# Two routes to one scattering amplitude

Two electrons scatter on an impurity: one interacting level coupled to one bath level, with repulsion $U=4T$, where $T$ is the temperature. The amplitudes come from the exact many-body states. $A$ is the amplitude for opposite spins that each keep their spin label, $B$ the one for labels exchanged. The white diamond is one choice of the four electron frequencies $\nu_1,\dots,\nu_4$; the square has the two incoming ones, $\nu_2$ and $\nu_4$, exchanged.

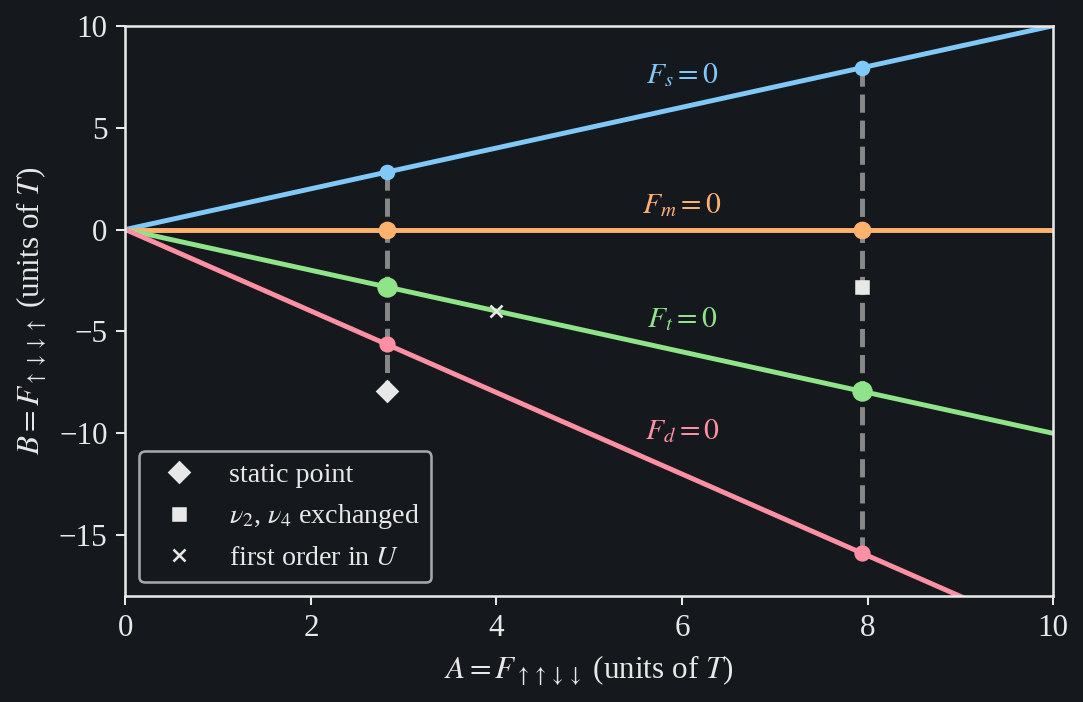

## Measure along the dashed line

Start at the diamond. Its height relative to the orange dot is $F_m$, the amplitude in the spin-density channel. Relative to the pink dot it is $F_d$, for the charge density. Below a dot counts as negative. I read about $-8$ and $-2$, in units of $T$.

Both channels pair an electron with a hole. Now pair two electrons instead, with parallel spins. Their amplitude $F_t$ is the height relative to the green dot, and green sits exactly halfway between orange and pink. So $F_t$ must be the average:

$$F_t=\tfrac12(F_d+F_m)\approx\tfrac12(-2-8)\,T=-5\,T.$$

Check it against the axis. The spacing has a simple origin: charge adds the parallel-spin amplitude and $A$, spin subtracts $A$, so $A$ drops out of the average.

## Exchange the incoming frequencies

Go to the square and take the same two readings, to orange and to pink. Neither matches its partner on the left. Average them anyway, and compare with what we just found.

The size has survived and the sign has turned. That is Fermi statistics: parallel spins are symmetric under exchange, so the frequency part has to be antisymmetric.

Last, the small cross, the result to first order in $U$. Its distances to orange and pink are equal and opposite, so $F_t=0$: a single contact repulsion cannot act between parallel spins. The diamond's distance from green is therefore entirely the work of higher orders.